\section*{How does joint density functional theory reduce to a dielectric continuum?}

\textbf{Question.} I want to describe a Li$^+$ ion in propylene carbonate with Kohn--Sham electrons for the ion and no explicit solvent molecules. Joint density functional theory writes the free energy as a minimum over an electron density and a set of liquid densities. Where does that minimum principle come from, and which assumptions turn it into a Poisson equation whose permittivity depends on the electron density? If the cavity moves with the density, what potential belongs in the Kohn--Sham equations, with and without dissolved salt? I would also like to see the Born formula come out, and one example with numbers.

\medskip
\noindent\textbf{Answer.} A constrained search gives the minimum principle. Premises of local linear response then make the liquid's part a quadratic functional, whose minimum gives the continuum equation and whose derivative gives the Kohn--Sham potential.

\subsection*{Conventions and premises}

I use Gaussian electrostatics and Hartree atomic units, $\hbar=m_e=e=1$, with lengths in bohr ($a_0$) and energies in hartree. The electron number density $n$ is positive, the solute's charge density is $\rho=\rho_{\rm nuc}-n$, and an electron in a potential $\phi$ has the energy $-\phi$. The nuclear charges are spread over small spheres, so that the Coulomb integrals
\begin{equation}
(\rho_1|\rho_2)=\iint\frac{\rho_1(\mathbf r)\,\rho_2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'
\end{equation}
are finite. Potentials fall off at least as $1/r$, so integrations by parts leave no surface terms. The general premises are these.

\begin{itemize}
\item[P1.] The solute has fixed nuclei and a fixed number of electrons. It exchanges no electrons with the liquid, and the state space is the product of a solute space and a liquid space.
\item[P2.] The liquid consists of rigid solvent molecules and dissolved ions at temperature $T$ and chemical potentials $\mu_\alpha$. Species $\alpha$ has the density $N_\alpha(x)$, where $x$ is a position and, for a molecule, an orientation. $N$ denotes the whole set.
\item[P3.] Solute and liquid interact through pair potentials, $u_\alpha$ from the nuclei and $w_\alpha$ from an electron, which contain Coulomb and short-range parts:
\begin{equation}\label{eq:W}
\hat W=\sum_\alpha\int dx\,\hat N_\alpha(x)\Big[u_\alpha(x)+\int d^3r\,w_\alpha(\mathbf r,x)\,\hat n(\mathbf r)\Big].
\end{equation}
\item[P4.] The minima below are attained, the functionals are differentiable, and the minimising $n$ is also the mean density of noninteracting electrons in some local potential, in the grand-canonical ensemble at temperature $T$.
\end{itemize}

\subsection*{1. The joint minimum principle}

Let $\hat H_e$ be the Hamiltonian of the isolated solute, including the electrostatic energy of its nuclei. Let $\hat K_l=\hat H_l-\sum_\alpha\mu_\alpha\int\hat N_\alpha\,dx$ be the liquid's Hamiltonian with its chemical potential terms, and put $\hat K=\hat H_e+\hat K_l+\hat W$. For a normalised density operator $\Gamma$ define
\begin{equation}
\mathcal F[\Gamma;\hat K]={\rm Tr}\,\Gamma\big(\hat K+k_BT\ln\Gamma\big).
\end{equation}
In a finite container with a finite partition function, the Gibbs variational principle gives the free energy as
\begin{equation}\label{eq:gibbs}
A=-k_BT\ln{\rm Tr}\,e^{-\hat K/k_BT}=\min_\Gamma\mathcal F[\Gamma;\hat K].
\end{equation}
Each $\Gamma$ yields one pair of densities $(n,N)$. The operators therefore fall into disjoint classes labelled by that pair, and we may minimise first within a class and then over the classes:
\begin{equation}
A=\min_{n,N}A[n,N],\qquad A[n,N]=\min_{\Gamma\to n,N}\mathcal F[\Gamma;\hat K].
\end{equation}
The same search in each separate system defines the Hohenberg--Kohn functional of the solute, nuclear attraction included, and the functional of the liquid:
\begin{equation}
A_{\rm HK}[n]=\min_{\Gamma_e\to n}\mathcal F[\Gamma_e;\hat H_e],\qquad
\Phi_{\rm liq}[N]=\min_{\Gamma_l\to N}\mathcal F[\Gamma_l;\hat K_l].
\end{equation}
Define the coupling functional as the remainder, $U[n,N]=A[n,N]-A_{\rm HK}[n]-\Phi_{\rm liq}[N]$. Then
\begin{equation}\label{eq:joint}
\boxed{A=\min_{n,N}\big\{A_{\rm HK}[n]+\Phi_{\rm liq}[N]+U[n,N]\big\}.}
\end{equation}

This definition bounds $U$. The product $\Gamma_e\otimes\Gamma_l$ of the two separate minimisers has the densities $(n,N)$, so it is an admissible trial state. Its entropy is the sum of the two entropies, and its mean of $\hat W$ is the mean-field energy $W_{\rm mf}[n,N]$, obtained from \eqref{eq:W} by replacing the operators with the densities. Hence $U\le W_{\rm mf}$: at fixed densities, correlation between solute and liquid cannot raise the free energy.

Now carry out the minimisation over $N$ first. With $\Phi_0$ the grand potential of the liquid without the solute,
\begin{equation}\label{eq:G}
A-\Phi_0=\min_n\big\{A_{\rm HK}[n]+G[n]\big\},\qquad
G[n]=\min_N\big\{\Phi_{\rm liq}[N]+U[n,N]\big\}-\Phi_0 .
\end{equation}
The whole effect of the liquid is thus one functional $G[n]$ of the solute's electron density. With $\Phi_0$ subtracted, we let the container become infinite.

\subsection*{2. Local linear response}

The liquid densities determine a dipole polarisation $\mathbf P(\mathbf r)$ of the solvent and a charge density $\sigma(\mathbf r)=\sum_i z_iN_i(\mathbf r)$ of the ions, whose charges are $z_i$. Split the search over $N$ in \eqref{eq:G} once more, into a search at fixed $(\mathbf P,\sigma)$ and a search over these two fields. Four further premises specify the result of the inner search.

\begin{itemize}
\item[L1.] The liquid's charge density is $\rho_l=\sigma-\nabla\cdot\mathbf P$, and its electrostatic energy has the mean-field form $(\rho|\rho_l)+\frac12(\rho_l|\rho_l)$.
\item[L2.] The short-range repulsion admits the liquid to the point $\mathbf r$ with a weight $s(n(\mathbf r))$. The function $s$ is continuously differentiable and nonincreasing, with $s(0)=1$ and $s=0$ for $n\ge n_+$. The density at each nucleus exceeds $n_+$. Making the unpolarised cavity costs a free energy $G_{\rm cav}[n]$.
\item[L3.] Beyond L1, polarising the solvent costs $|\mathbf P|^2/2\chi$ per volume, with $\chi=(\epsilon_b-1)\,s/4\pi$ and a bulk permittivity $\epsilon_b>1$.
\item[L4.] Beyond L1, the ions form an ideal mixture with reference densities $c_is$, where the bulk concentrations obey $\sum_iz_ic_i=0$. Its free energy is kept to second order in $\delta N_i=N_i-c_is$, which presupposes $|\delta N_i|\ll c_is$.
\end{itemize}

By L4 the ionic free energy per volume is
\begin{equation}
k_BT\sum_i\Big[N_i\ln\frac{N_i}{c_is}-N_i+c_is\Big]\;\to\;k_BT\sum_i\frac{(\delta N_i)^2}{2c_is}.
\end{equation}
Minimise it at fixed $\sigma=\sum_iz_i\,\delta N_i$ with a Lagrange multiplier $\lambda$. This gives $\delta N_i=\lambda z_ic_is/k_BT$, and hence $\sigma=\lambda C$ with
\begin{equation}\label{eq:C}
C=\frac{s}{k_BT}\sum_iz_i^2c_i=\frac{\epsilon_b\kappa^2s}{4\pi},\qquad
\kappa^2=\frac{4\pi}{\epsilon_bk_BT}\sum_iz_i^2c_i .
\end{equation}
The cost at the minimum is $\lambda^2C/2=\sigma^2/2C$. Collecting the terms, $G=G_{\rm cav}+G_{\rm el}$, where
\begin{equation}\label{eq:quad}
G_{\rm el}[n]=\min_{\mathbf P,\sigma}\Big\{\int\Big[\frac{|\mathbf P|^2}{2\chi}+\frac{\sigma^2}{2C}\Big]d^3r+(\rho|\rho_l)+\tfrac12(\rho_l|\rho_l)\Big\}.
\end{equation}
Where $\chi$ or $C$ vanishes, the corresponding field is constrained to be zero.

\subsection*{3. The continuum equation}

The local terms in \eqref{eq:quad} are positive, and so is the Coulomb kernel, whose Fourier transform is $4\pi/k^2$. The functional is therefore strictly convex, and its stationary point is its unique minimum. Since $\mathbf P=0$, $\sigma=0$ is admissible and gives zero, $G_{\rm el}\le0$.

Let $\phi_0$ be the Coulomb potential of $\rho$, let the reaction potential $\phi_r$ be that of $\rho_l$, and put $\phi=\phi_0+\phi_r$. A variation of the liquid fields changes the two Coulomb terms by
\begin{equation}
\int\phi\,\delta\rho_l\,d^3r=\int\big(\phi\,\delta\sigma+\nabla\phi\cdot\delta\mathbf P\big)\,d^3r ,
\end{equation}
after one integration by parts. Adding the variation of the local terms and setting the sum to zero gives
\begin{equation}\label{eq:resp}
\mathbf P=-\chi\nabla\phi,\qquad\sigma=-C\phi .
\end{equation}
Insert these into Poisson's equation, $\nabla^2\phi=-4\pi(\rho+\sigma-\nabla\cdot\mathbf P)$, and move the terms containing $\phi$ to the left. With \eqref{eq:C} and
\begin{equation}
\epsilon(n)=1+4\pi\chi=1+(\epsilon_b-1)\,s(n),
\end{equation}
the result is
\begin{equation}\label{eq:pb}
\boxed{\nabla\cdot\big(\epsilon(n)\nabla\phi\big)-\epsilon_b\kappa^2s(n)\,\phi=-4\pi\rho .}
\end{equation}

To find the minimum value, use \eqref{eq:resp} in the local terms of \eqref{eq:quad}:
\begin{equation}
\int\Big[\frac{|\mathbf P|^2}{2\chi}+\frac{\sigma^2}{2C}\Big]d^3r
=-\frac12\int\big(\mathbf P\cdot\nabla\phi+\sigma\phi\big)\,d^3r
=-\tfrac12(\rho+\rho_l|\rho_l).
\end{equation}
This cancels the liquid's Coulomb self-energy and half of its interaction with the solute, leaving
\begin{equation}\label{eq:Gel}
G_{\rm el}=\tfrac12(\rho|\rho_l)=\frac12\int\rho\,(\phi-\phi_0)\,d^3r .
\end{equation}

\subsection*{4. The Kohn--Sham potential}

In \eqref{eq:Gel} the potential depends on $n$ through the source, the permittivity and the screening term of \eqref{eq:pb}. To differentiate without computing $\delta\phi/\delta n$, introduce
\begin{equation}\label{eq:J}
J[\phi,n]=\int\Big[\rho\phi-\frac{\epsilon(n)|\nabla\phi|^2+\epsilon_b\kappa^2s(n)\,\phi^2}{8\pi}\Big]d^3r .
\end{equation}
It is concave in $\phi$, and $\delta J/\delta\phi=0$ is equation \eqref{eq:pb}. Multiplying \eqref{eq:pb} by $\phi$ and integrating by parts gives
\begin{equation}\label{eq:field}
\int\big[\epsilon|\nabla\phi|^2+\epsilon_b\kappa^2s\,\phi^2\big]d^3r=4\pi\int\rho\phi\,d^3r ,
\end{equation}
so the maximum of $J$ is $\frac12\int\rho\phi\,d^3r$. Therefore
\begin{equation}\label{eq:dual}
G_{\rm el}[n]=\max_\phi J[\phi,n]-\tfrac12(\rho|\rho).
\end{equation}
Because $J$ is stationary in $\phi$, the change of $\phi$ drops out at first order, and the explicit dependences give
\begin{equation}\label{eq:var}
\delta G_{\rm el}=\int\Big[\phi_r\,\delta\rho-\frac{|\nabla\phi|^2}{8\pi}\,\delta\epsilon-\frac{\epsilon_b\kappa^2\phi^2}{8\pi}\,\delta s\Big]d^3r .
\end{equation}
For a change of the electron density, $\delta\rho=-\delta n$, $\delta\epsilon=(d\epsilon/dn)\,\delta n$ and $\delta s=(ds/dn)\,\delta n$. Hence
\begin{equation}\label{eq:vsolv}
\boxed{\frac{\delta G_{\rm el}}{\delta n}=-\phi_r+v_\epsilon+v_\kappa,\qquad
v_\epsilon=-\frac{1}{8\pi}\frac{d\epsilon}{dn}|\nabla\phi|^2,\qquad
v_\kappa=-\frac{\epsilon_b\kappa^2}{8\pi}\frac{ds}{dn}\,\phi^2 .}
\end{equation}

Now write $A_{\rm HK}=A_s+\frac12(\rho|\rho)+A_{xc}$. Here $A_s[n]$ is the kinetic and entropic free energy of noninteracting electrons in the grand-canonical ensemble with mean density $n$. The equation defines the exchange-correlation functional $A_{xc}$, which thus includes the difference between this ensemble and the fixed-number ensemble of $A_{\rm HK}$. The derivative of $\frac12(\rho|\rho)$ is $-\phi_0$, which combines with $-\phi_r$ to give $-\phi$. By P4, stationarity of \eqref{eq:G} at fixed electron number is then the grand-canonical equilibrium condition for noninteracting electrons obeying
\begin{equation}\label{eq:ks}
\Big[-\tfrac12\nabla^2-\phi+\frac{\delta A_{xc}}{\delta n}+\frac{\delta G_{\rm cav}}{\delta n}+v_\epsilon+v_\kappa\Big]\psi_j=e_j\psi_j,\qquad n=\sum_jf_j|\psi_j|^2,
\end{equation}
with Fermi occupations $f_j$ of the spin orbitals and a chemical potential chosen so that $\sum_jf_j$ equals the solute's electron number. Equations \eqref{eq:pb} and \eqref{eq:ks} are to be solved together.

Both $v_\epsilon$ and $v_\kappa$ vanish wherever $s$ is constant, so they act in the cavity wall. Since $ds/dn\le0$, both are nonnegative and repel electrons: added density in the wall displaces liquid that was lowering the free energy. Without salt, $\kappa=0$ and $v_\kappa$ disappears.

\subsection*{5. The Born limit}

Take a spherical solute of net charge $q$. Let $s$ tend to a step from 0 to 1 at the radius $a$, and assume that all of $\rho$ lies inside. Outside, \eqref{eq:pb} becomes $\nabla^2\phi=\kappa^2\phi$, whose decaying solution is proportional to $e^{-\kappa r}/r$. Gauss's law at the wall, $-\epsilon_ba^2\,\partial_r\phi(a^+)=q$, fixes the amplitude:
\begin{equation}
\phi(r)=\frac{q\,e^{-\kappa(r-a)}}{\epsilon_b(1+\kappa a)\,r},\qquad r\ge a .
\end{equation}
Inside, $\phi_r$ is harmonic, regular and spherical, and hence constant. Continuity of $\phi$ gives it the value $\phi(a)-q/a$, and \eqref{eq:Gel} yields
\begin{equation}\label{eq:dh}
G_{\rm el}=\frac q2\Big[\phi(a)-\frac qa\Big]
=-\frac{q^2}{2a}\Big(1-\frac1{\epsilon_b}\Big)-\frac{q^2\kappa}{2\epsilon_b(1+\kappa a)} .
\end{equation}
For $\kappa\to0$ this is the Born formula,
\begin{equation}\label{eq:born}
\boxed{G_{\rm Born}=-\frac{q^2}{2a}\Big(1-\frac1{\epsilon_b}\Big).}
\end{equation}

This solution also checks the two wall terms. Move a thin wall outward by $\delta a$ at fixed $\rho$, so that $\delta\epsilon=-\delta a\,\partial_r\epsilon$ and $\delta s=-\delta a\,\partial_rs$. Across the wall, $\phi$ and the displacement $-\epsilon\,\partial_r\phi=q/a^2$ are constant in the thin limit. With $\int\epsilon^{-2}\partial_r\epsilon\,dr=1-1/\epsilon_b$ and $\int\partial_rs\,dr=1$, equation \eqref{eq:var} gives
\begin{equation}
\frac{dG_{\rm el}}{da}=\frac{q^2}{2a^2}\Big(1-\frac1{\epsilon_b}\Big)+\frac{q^2\kappa^2}{2\epsilon_b(1+\kappa a)^2}.
\end{equation}
Differentiating \eqref{eq:dh} directly gives the same expression. Its first term corresponds to $v_\epsilon$ and its second to $v_\kappa$.

For $\kappa=0$ a smooth spherical wall can be treated as well. If $Q(r)$ is the solute charge within the radius $r$, Gauss's law gives $\partial_r\phi=-Q/\epsilon r^2$ and $\partial_r\phi_0=-Q/r^2$. Applying \eqref{eq:field} to both potentials in \eqref{eq:Gel}, with $\epsilon=1$ for $\phi_0$, we obtain
\begin{equation}\label{eq:smooth}
G_{\rm el}=-\frac12\int_0^\infty\frac{Q(r)^2}{r^2}\Big[1-\frac1{\epsilon(n(r))}\Big]dr .
\end{equation}
A step at $a$, with $Q=q$ beyond it, returns \eqref{eq:born}.

\subsection*{6. A model of Li$^+$ in propylene carbonate}

Represent the salt-free solvent by a continuum with an assumed permittivity $\epsilon_b=65$, and set $G_{\rm cav}=0$. Let the wall lie between the assumed densities $n_+=10^{-4}\,a_0^{-3}$ and $n_-=10^{-6}\,a_0^{-3}$, with the assumed shape
\begin{equation}
s=3t^2-2t^3,\qquad t=\frac{\ln(n_+/n)}{\ln(n_+/n_-)},\qquad n_-\le n\le n_+,
\end{equation}
and $s=1$ below $n_-$. The numbers that follow belong to this model and are not properties of the real solution.

The ion has $Z=3$ and $q=1$. The integrand of \eqref{eq:smooth} vanishes near the nucleus, so we may take a point nucleus and drop its constant self-energy. Neglect electronic entropy and correlation, and restrict the search to two electrons of opposite spin in one orbital proportional to $e^{-\zeta r}$. Then
\begin{equation}
n=\frac{2\zeta^3}{\pi}e^{-2\zeta r},\qquad
Q=Z-2+2e^{-2\zeta r}\big(1+2\zeta r+2\zeta^2r^2\big),
\end{equation}
and the wall extends between the radii $r_\pm=(2\zeta)^{-1}\ln(2\zeta^3/\pi n_\pm)$, with $r_+$ the inner one.

The kinetic energy is $\zeta^2$, the nuclear attraction is $-2Z\zeta$, and the Hartree energy is $\int4\pi r\,n\,(Z-Q)\,dr=5\zeta/4$. For one doubly occupied orbital, exchange cancels half of the Hartree energy, so
\begin{equation}
A_{\rm HK}=\zeta^2-2Z\zeta+\tfrac58\zeta=(\zeta-\zeta_0)^2-\zeta_0^2,\qquad\zeta_0=Z-\tfrac5{16}.
\end{equation}
In vacuum the minimum lies at $\zeta_0$. In the liquid, the chain rule applied to \eqref{eq:vsolv} gives the condition
\begin{equation}\label{eq:zeta}
\zeta=\zeta_0-\frac12\frac{dG_{\rm el}}{d\zeta}=\zeta_0-\tfrac12(I_r+I_\epsilon),
\end{equation}
where
\begin{align}
I_r&=-\int\phi_r\,\partial_\zeta n\,d^3r=-\int_0^\infty\frac{Q\,\partial_\zeta Q}{r^2}\Big(1-\frac1\epsilon\Big)dr,\\
I_\epsilon&=\int v_\epsilon\,\partial_\zeta n\,d^3r=-\frac12\int_{r_+}^{r_-}\frac{d\epsilon}{dn}\,\frac{Q^2}{\epsilon^2r^2}\,\partial_\zeta n\,dr .
\end{align}
The second form of $I_r$ follows from $4\pi r^2\partial_\zeta n=-\partial_r\partial_\zeta Q$ and an integration by parts.

Solve \eqref{eq:zeta} by iteration, evaluate \eqref{eq:smooth} by quadrature, and define $a_{\rm eff}$ as the radius for which \eqref{eq:born} reproduces $G_{\rm el}$. The results are:

\begin{center}
\begin{tabular}{lcc}
 & vacuum density & relaxed density\\
\hline
$\zeta$ ($a_0^{-1}$) & $2.6875$ & $2.7179$\\
$r_+$ (\AA) & $1.154$ & $1.145$\\
$r_-$ (\AA) & $1.608$ & $1.593$\\
$a_{\rm eff}$ (\AA) & $1.200$ & $1.190$\\
$G_{\rm el}$ (eV) & $-5.908$ & $-5.958$
\end{tabular}
\end{center}

The effective radius lies in the inner half of the wall. The factor $1-1/\epsilon$ in \eqref{eq:smooth} reaches half its bulk value already at $s=1/(\epsilon_b+1)$, so the dilute inner edge of the liquid screens strongly. A sharp wall placed at $s=\frac12$ of the relaxed density, $a=1.37$~\AA, would give the less negative Born energy of $-5.18$~eV.

To see where \eqref{eq:smooth} places the effective radius, the figure follows the weight $s$ and the screening factor $1-1/\epsilon$, divided by its bulk value, through the wall for the relaxed density and $\epsilon_b=65$. The weight rises gradually from $r_+=1.145$~\AA\ to $r_-=1.593$~\AA, whereas the screening factor climbs steeply just beyond $r_+$ and is almost saturated at $s=\frac12$. The radius $a_{\rm eff}=1.190$~\AA\ lies on this steep rise, where $s$ is still small.

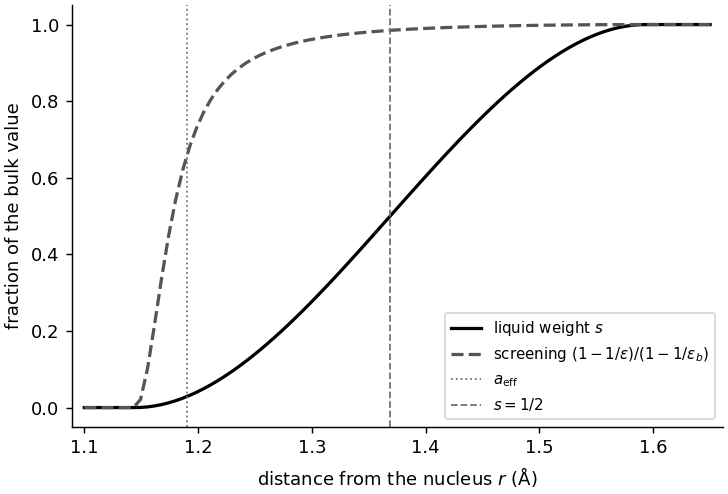

At the solution, $I_\epsilon=-0.0609$ and $I_r=1.35 \times 10^{-4}$ in atomic units. The wall term is the larger in magnitude, by a factor of $450$. The reaction potential is constant inside the cavity and the electron number is fixed, so $I_r$ receives its whole value from the tail of the density beyond $r_+$. Being positive, $I_r$ by itself would expand the ion. It is $v_\epsilon$ that raises $\zeta$ and contracts the ion together with its cavity.

The contraction costs $(\zeta-\zeta_0)^2$, or $25.1$~meV, of internal energy and lowers $G_{\rm el}$ by $50.2$~meV. Under P1--P4 and L1--L3, and within this one-parameter family of densities, the model's solvation free energy is
\begin{equation}
\Delta A=(\zeta-\zeta_0)^2+G_{\rm el}(\zeta)=-5.93\ \text{eV}.
\end{equation}